# Threshold temperature for a required removal flux

## Premises and conventions

A solid film sublimes from a flat surface at temperature $T$ into vacuum. The quantity sought is the lowest temperature at which the removal flux reaches a required value $J>0$, where $J$ counts molecules per unit area and unit time. The derivation uses the following premises.

1. The vapour is an ideal gas of one molecular species of mass $m$, and one formula unit of the solid gives one molecule.
2. The molar sublimation enthalpy $H>0$ and the molar sublimation entropy $\Delta S$ do not depend on temperature. $\Delta S$ is the entropy of the gas at the standard pressure $p^\circ$ minus that of the solid.
3. The chemical potential of the solid does not depend on pressure, and the surface remains that of the bulk solid while material leaves.
4. Of the vapour molecules that strike the surface, a fraction $\alpha$ condenses, with $0<\alpha\le 1$. This fraction depends neither on temperature nor on pressure.
5. The rate at which the surface emits molecules is set by the state of the solid alone, so it is the same in vacuum as in equilibrium with the vapour. No emitted molecule returns.

$R$ is the gas constant, $k=R/N_A$ is the Boltzmann constant, and $\ln$ is the natural logarithm. Two abbreviations are used:

$$\theta=\frac{H}{R},\qquad u=\frac{H}{RT}=\frac{\theta}{T}.$$

Here $\theta$ is a temperature and $u$ is a positive pure number. Heating lowers $u$.

## Step 1: equilibrium vapour pressure

At the equilibrium pressure $p_{\rm s}(T)$ the molar Gibbs energy of sublimation vanishes. At the standard pressure it equals $H-T\Delta S$. Taking an ideal gas from $p^\circ$ to $p_{\rm s}$ at constant temperature adds $RT\ln(p_{\rm s}/p^\circ)$, while premise 3 leaves the solid unchanged. Therefore

$$H-T\Delta S+RT\ln\frac{p_{\rm s}}{p^\circ}=0 .$$

Division by $RT$ and exponentiation give

$$p_{\rm s}(T)=p^\circ\,e^{\Delta S/R}\,e^{-H/(RT)} .$$

## Step 2: from pressure to flux

Consider the vapour in equilibrium with the solid, with number density $n=p_{\rm s}/(kT)$. Let $v_z$ be the velocity component towards the surface. Its Maxwell distribution is

$$f(v_z)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_z^2/(2kT)} .$$

Molecules with $v_z>0$ reach the surface, and each velocity class contributes $n v_z f(v_z)\,dv_z$ to the impingement flux. Since

$$\int_0^\infty v_z\,e^{-mv_z^2/(2kT)}\,dv_z=\frac{kT}{m},$$

the total impingement flux is

$$n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}
=\frac{p_{\rm s}}{kT}\sqrt{\frac{kT}{2\pi m}}
=\frac{p_{\rm s}}{\sqrt{2\pi mkT}} .$$

By premise 4 the condensing flux is $\alpha$ times this value. In equilibrium the emitted flux balances the condensing flux. By premise 5 the same emission persists in vacuum and is the net removal flux. Hence

$$J(T)=\frac{\alpha\,p^\circ e^{\Delta S/R}}{\sqrt{2\pi mkT}}\;e^{-H/(RT)} .$$

## Step 3: reduction to one variable

Insert $T=\theta/u$. The square root becomes

$$\frac{1}{\sqrt{2\pi mkT}}=\frac{\sqrt u}{\sqrt{2\pi mk\theta}},$$

so that

$$J=C\sqrt u\,e^{-u},\qquad
C=\frac{\alpha\,p^\circ e^{\Delta S/R}}{\sqrt{2\pi mkH/R}} .$$

The constant $C$ has the dimension of a flux and contains no temperature. All temperature dependence now sits in the function $\varphi(u)=\sqrt u\,e^{-u}$.

## Step 4: existence of a threshold

The logarithmic derivative of $\varphi$ is

$$\frac{d\ln\varphi}{du}=\frac{1}{2u}-1 .$$

It is positive for $u<1/2$ and negative for $u>1/2$. The function therefore rises from zero at $u=0$ to its maximum at $u=1/2$ and then falls towards zero as $u\to\infty$. The maximum flux is

$$J_{\max}=C\,\varphi(1/2)=\frac{C}{\sqrt{2e}},$$

and it belongs to the temperature $T=2\theta=2H/R$.

In terms of temperature, the flux increases strictly from zero to $J_{\max}$ as $T$ goes from zero to $2\theta$. Above $2\theta$ it decreases, because the exponential factor in $p_{\rm s}$ tends to one while the factor $T^{-1/2}$ continues to fall. Three cases follow.

- For $J>J_{\max}$ no temperature supplies the required flux.
- For $J=J_{\max}$ there is one solution, $T=2\theta$.
- For $0<J<J_{\max}$ there are two solutions, one on each side of $2\theta$.

The threshold is the solution with $T\le 2\theta$, equivalently $u\ge 1/2$. Below it the flux is smaller than $J$ because $J(T)$ is strictly increasing there.

## Step 5: solution with the Lambert function

Both sides of $J=C\sqrt u\,e^{-u}$ are positive, so squaring loses no information and adds no solution:

$$\frac{J^2}{C^2}=u\,e^{-2u} .$$

Multiplication by $-2$ gives

$$(-2u)\,e^{-2u}=-\frac{2J^2}{C^2} .$$

With $w=-2u$ this has the form $we^w=x$, where $x=-2J^2/C^2$. The derivative of $we^w$ is $(1+w)e^w$. On $w\le -1$ the function $we^w$ thus decreases strictly as $w$ increases, from the limit $0$ at $w\to-\infty$ to $-1/e$ at $w=-1$. Its inverse on this interval is the lower real branch of the Lambert function,

$$W_{-1}:\ [-1/e,\,0)\to(-\infty,-1] .$$

On $w\ge -1$ the function $we^w$ increases strictly, and its inverse there is the principal branch $W_0$.

The threshold condition $u\ge 1/2$ means $w\le -1$, which selects $W_{-1}$. Its argument is admissible when $-1/e\le -2J^2/C^2<0$, which is the condition $0<J\le C/\sqrt{2e}$ found in Step 4. Therefore

$$u=-\frac12\,W_{-1}\!\left(-\frac{2J^2}{C^2}\right),$$

and $T=H/(Ru)$ yields the result

$$\boxed{\,T=-\frac{2H}{R\,W_{-1}\!\left(-2J^2/C^2\right)}\,,\qquad 0<J\le\frac{C}{\sqrt{2e}}\,}$$

Since $W_{-1}$ is negative, $T$ is positive. At the upper end of the flux range $W_{-1}(-1/e)=-1$, and the formula returns $T=2H/R$, in agreement with Step 4. Replacing $W_{-1}$ by $W_0$ gives the second solution, with $T>2H/R$ for $J<J_{\max}$. At that second temperature the flux falls back through $J$ on heating, so it is not the threshold.

## Step 6: evaluation by iteration

Let $v=2u=-W_{-1}(x)$, so $v\ge1$. The logarithm of $v e^{-v}=2J^2/C^2$ gives

$$v=\Lambda+\ln v,\qquad \Lambda=\ln\frac{C^2}{2J^2} .$$

The existence condition $J\le C/\sqrt{2e}$ becomes $\Lambda\ge1$. For $\Lambda=1$ the solution is $v=1$. For $\Lambda>1$ define

$$v_0=\Lambda,\qquad v_{n+1}=\Lambda+\ln v_n .$$

For $\Lambda>1$ the solution has $v>1$, hence $\ln v>0$ and $v_0<v$. If $\Lambda\le v_n<v$, then $v_{n+1}=\Lambda+\ln v_n$ lies above $\Lambda$ and below $\Lambda+\ln v=v$. By induction all iterates lie between $\Lambda$ and $v$. Subtracting the iteration from the equation for $v$ and using $\ln(1+y)\le y$ gives

$$v-v_{n+1}=\ln\frac{v}{v_n}\le\frac{v-v_n}{v_n}\le\frac{v-v_n}{\Lambda} .$$

Each step reduces the error at least by the factor $\Lambda$, so the iteration converges to $v$. Writing $v-v_n=(v-v_{n+1})+(v_{n+1}-v_n)$ on the right and solving for the error gives a bound that contains known quantities:

$$0<v-v_{n+1}\le\frac{v_{n+1}-v_n}{\Lambda-1} .$$

The corresponding temperatures $T_n=2\theta/v_n$ approach the threshold from above. Their error obeys

$$T_n-T=2\theta\,\frac{v-v_n}{v_n v}\le T_n\,\frac{v-v_n}{v_n},$$

where the last step uses $v\ge v_n$.

The starting value also has a physical reading. Setting $v=\Lambda$ is the same as solving $J=(C/\sqrt2)\,e^{-u}$, that is, freezing the factor $\sqrt u$ at its value for $T=2\theta$. The iteration restores the temperature dependence of that factor.

## Step 7: response to the parameters

The logarithm of the flux from Step 2 is

$$\ln J=\ln\alpha+\frac{\Delta S}{R}-\frac{H}{RT}-\frac12\ln T+\text{const},$$

where the constant holds $p^\circ$, $m$ and $k$ and the units. Differentiation with respect to $\ln T$ gives

$$\frac{\partial\ln J}{\partial\ln T}=u-\frac12 .$$

For $u>1/2$ this is positive and can be inverted:

$$\frac{\partial T}{\partial\ln J}=\frac{T}{u-1/2} .$$

Since $\ln J=\ln 10\,\log_{10}J$, the local slope per decade of required flux is $T\ln 10/(u-1/2)$. At fixed $J$, a change of $\ln\alpha$ acts with the same magnitude and the opposite sign, because $J$ is proportional to $\alpha$.

For a change of enthalpy at fixed $J$, $\alpha$ and $\Delta S$, the total differential of $\ln J$ vanishes:

$$-\frac{dH}{RT}+\left(u-\frac12\right)\frac{dT}{T}=0,$$

and hence

$$\frac{\partial T}{\partial H}=\frac{1}{R\,(u-1/2)} .$$

A larger sublimation enthalpy raises the threshold, and a larger condensation fraction lowers it.

## Numerical illustration: one monolayer per second of AlF₃

The model system is a film of composition AlF₃ that sublimes as AlF₃ molecules under the premises above. The molecular mass is 83.98 amu and the standard pressure is 10⁵ Pa. The remaining parameters are assumed:

- sublimation enthalpy $H$ = 300 kJ/mol (assumed)
- sublimation entropy $\Delta S$ = 190 J/(mol K) (assumed)
- condensation fraction $\alpha$ = 0.5 (assumed)
- formula units per area in one monolayer, $N_{\rm s}$ = 8 × 10¹⁴ cm⁻² (assumed)

The temperatures obtained are therefore those of the model.

**Required flux.** Removal of one monolayer per second means $J=N_{\rm s}\times 1\ \mathrm{s^{-1}}$, or 8.00 × 10¹⁴ cm⁻² s⁻¹.

**Constants.** The enthalpy gives $\theta=H/R$ = 36082 K. The flux constant is $C$ = 6.36 × 10³¹ cm⁻² s⁻¹. The ratio $J/C$ is 1.26 × 10⁻¹⁷, which is below $1/\sqrt{2e}$, so a threshold exists. The argument of the Lambert function is $-2J^2/C^2$ = −3.17 × 10⁻³⁴, and $\Lambda$ = 77.1355.

**Iteration.** The scheme of Step 6 gives the following values.

| $n$ | $v_n$ | $T_n$ (K) |
|---|---|---|
| 0 | 77.1355 | 935.541 |
| 1 | 81.4811 | 885.646 |
| 2 | 81.5359 | 885.051 |
| 3 | 81.5366 | 885.044 |

The error bound for $v_3$ is $(v_3-v_2)/(\Lambda-1)$ = 8.8 × 10⁻⁶. It limits the error of $T_3$ to 9.6 × 10⁻⁵ K.

**Threshold.** The solution is $W_{-1}$ = −81.537, hence $u$ = 40.77, and

$$T=-\frac{2H}{R\,W_{-1}}$$

equals 885.0 K.

**Check in the original flux law.** At this temperature the vapour pressure from Step 1 is 0.00166 Pa. Inserted into $\alpha p_{\rm s}/\sqrt{2\pi mkT}$, it gives 8.00 × 10¹⁴ cm⁻² s⁻¹, which is the required flux.

**Response.** The local slope of the threshold is 50.6 K per decade of required flux. With respect to the assumed enthalpy it is 2.99 K per kJ/mol. For this model, one monolayer per second is reached at 885.0 K.

The plot below shows the threshold temperature against the required removal rate $J/N_{\rm s}$ for sublimation enthalpies of 250, 300 and 350 kJ/mol, with $\Delta S$ = 190 J/(mol K), $\alpha$ = 0.5 and $N_{\rm s}$ = 8 × 10¹⁴ cm⁻² held fixed. The threshold rises with the required rate, and each further decade costs a larger temperature step. A larger enthalpy shifts the curve upwards and makes it steeper.

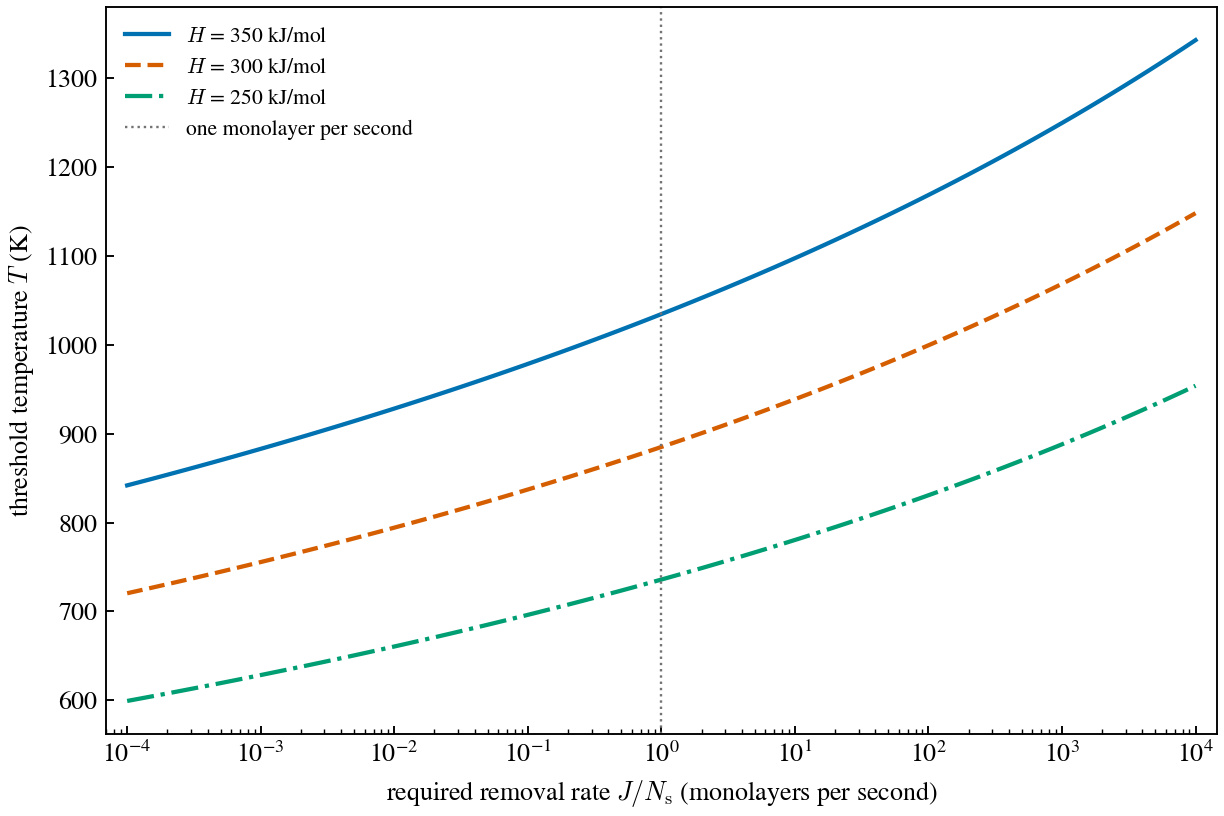

